A double-barrier filter is to pass electrons at 0.154 eV, and the well width $L_w$ is still to be chosen. The barriers are fixed: two equal layers, 1.8 nm thick and 0.51 eV high, with masses and offsets close to those of InGaAs wells and InAlAs barriers. The curves come from a parabolic-band transfer-matrix model for an electron at normal incidence. Read both panels along the grey dashed line. In (a), take the height of each coloured curve, then its distance $\delta$ from the thick black one.

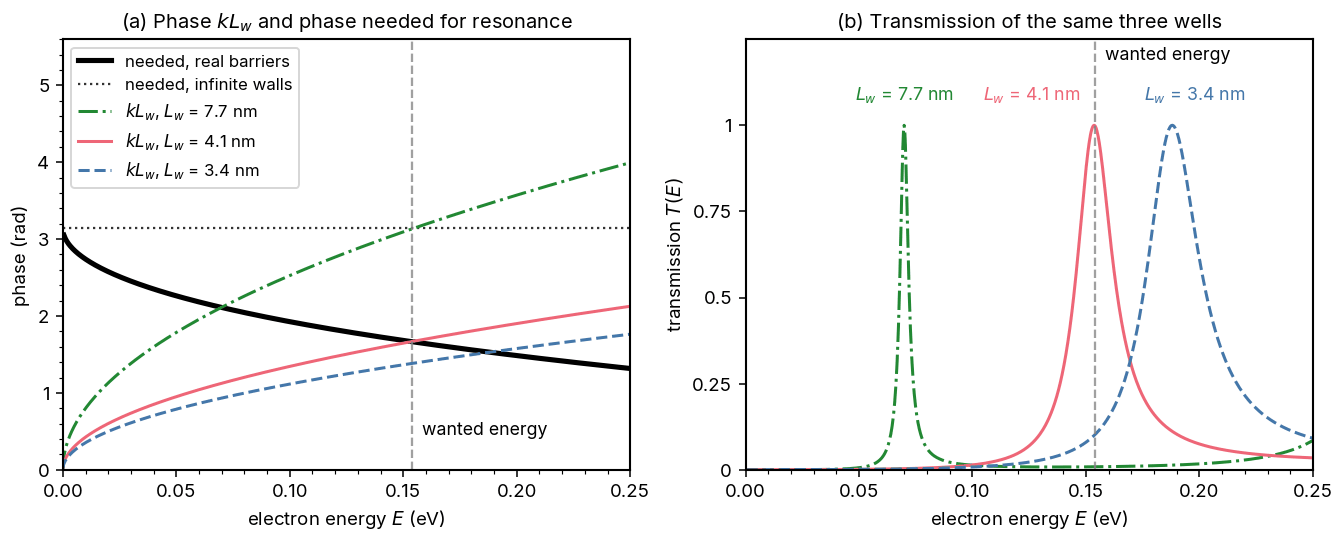

| $L_w$ (nm) | $kL_w$ (rad, ±0.03) | $\delta$ (rad) | $T$ at the wanted energy |
|---|---|---|---|
| 3.4 | 1.39 | −0.28 | 0.10 |
| 4.1 | 1.67 | 0.00 | about 1 |
| 7.7 | 3.14 | +1.47 | below 0.02 |

The 4.1 nm well is the choice. The table also gives its growth tolerance.

At one energy the three wells share the same barriers, so their transmissions differ only through $\delta$:

$$T=\frac{1}{1+F\sin^2\delta}$$

Here $F$ measures how strongly the barriers reflect. The 3.4 nm row fixes it: $F = 9/\sin^2 0.28 \approx 118$. The 7.7 nm row tests it: with $\delta = 1.47$ the formula gives $T\approx 0.0085$, consistent with the green curve in (b), which lies too close to the axis for a sharper reading.

That row is the infinite-wall design, with half a wavelength fitted into the well. Its $\delta$ is close to $\pi/2$, where $\sin^2\delta$ is largest. At the wanted energy it therefore transmits almost as little as any well width could between these barriers. Its own resonance, the green peak, sits at less than half the wanted energy.

**Tolerance.** Transmission falls to one half when $\sin\delta = 1/\sqrt{118}$, or $\delta\approx 0.092$ rad. With $k = 1.67/4.1 \approx 0.407$ nm⁻¹, this is a width error of 0.23 nm. One monolayer of InGaAs is about 0.29 nm, so a well that is uniformly one monolayer too thick or too thin transmits only about 0.4 at 0.154 eV. If growth can't hold that, thinner barriers lower $F$ and relax the tolerance, at the price of a broader pass band. They also move the black curve, so the width must then be chosen anew.

**Another energy, same barriers.** Since $kL_w$ is proportional to $L_w$, one coloured curve is enough:

$$L_w = 7.7\ \text{nm}\times\frac{\text{black}}{\text{green}}$$

with both heights read in (a) at the new energy. For a filter at 0.10 eV, the two readings lead to a well just under 6 nm wide.

The calculation behind this took 0.26 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
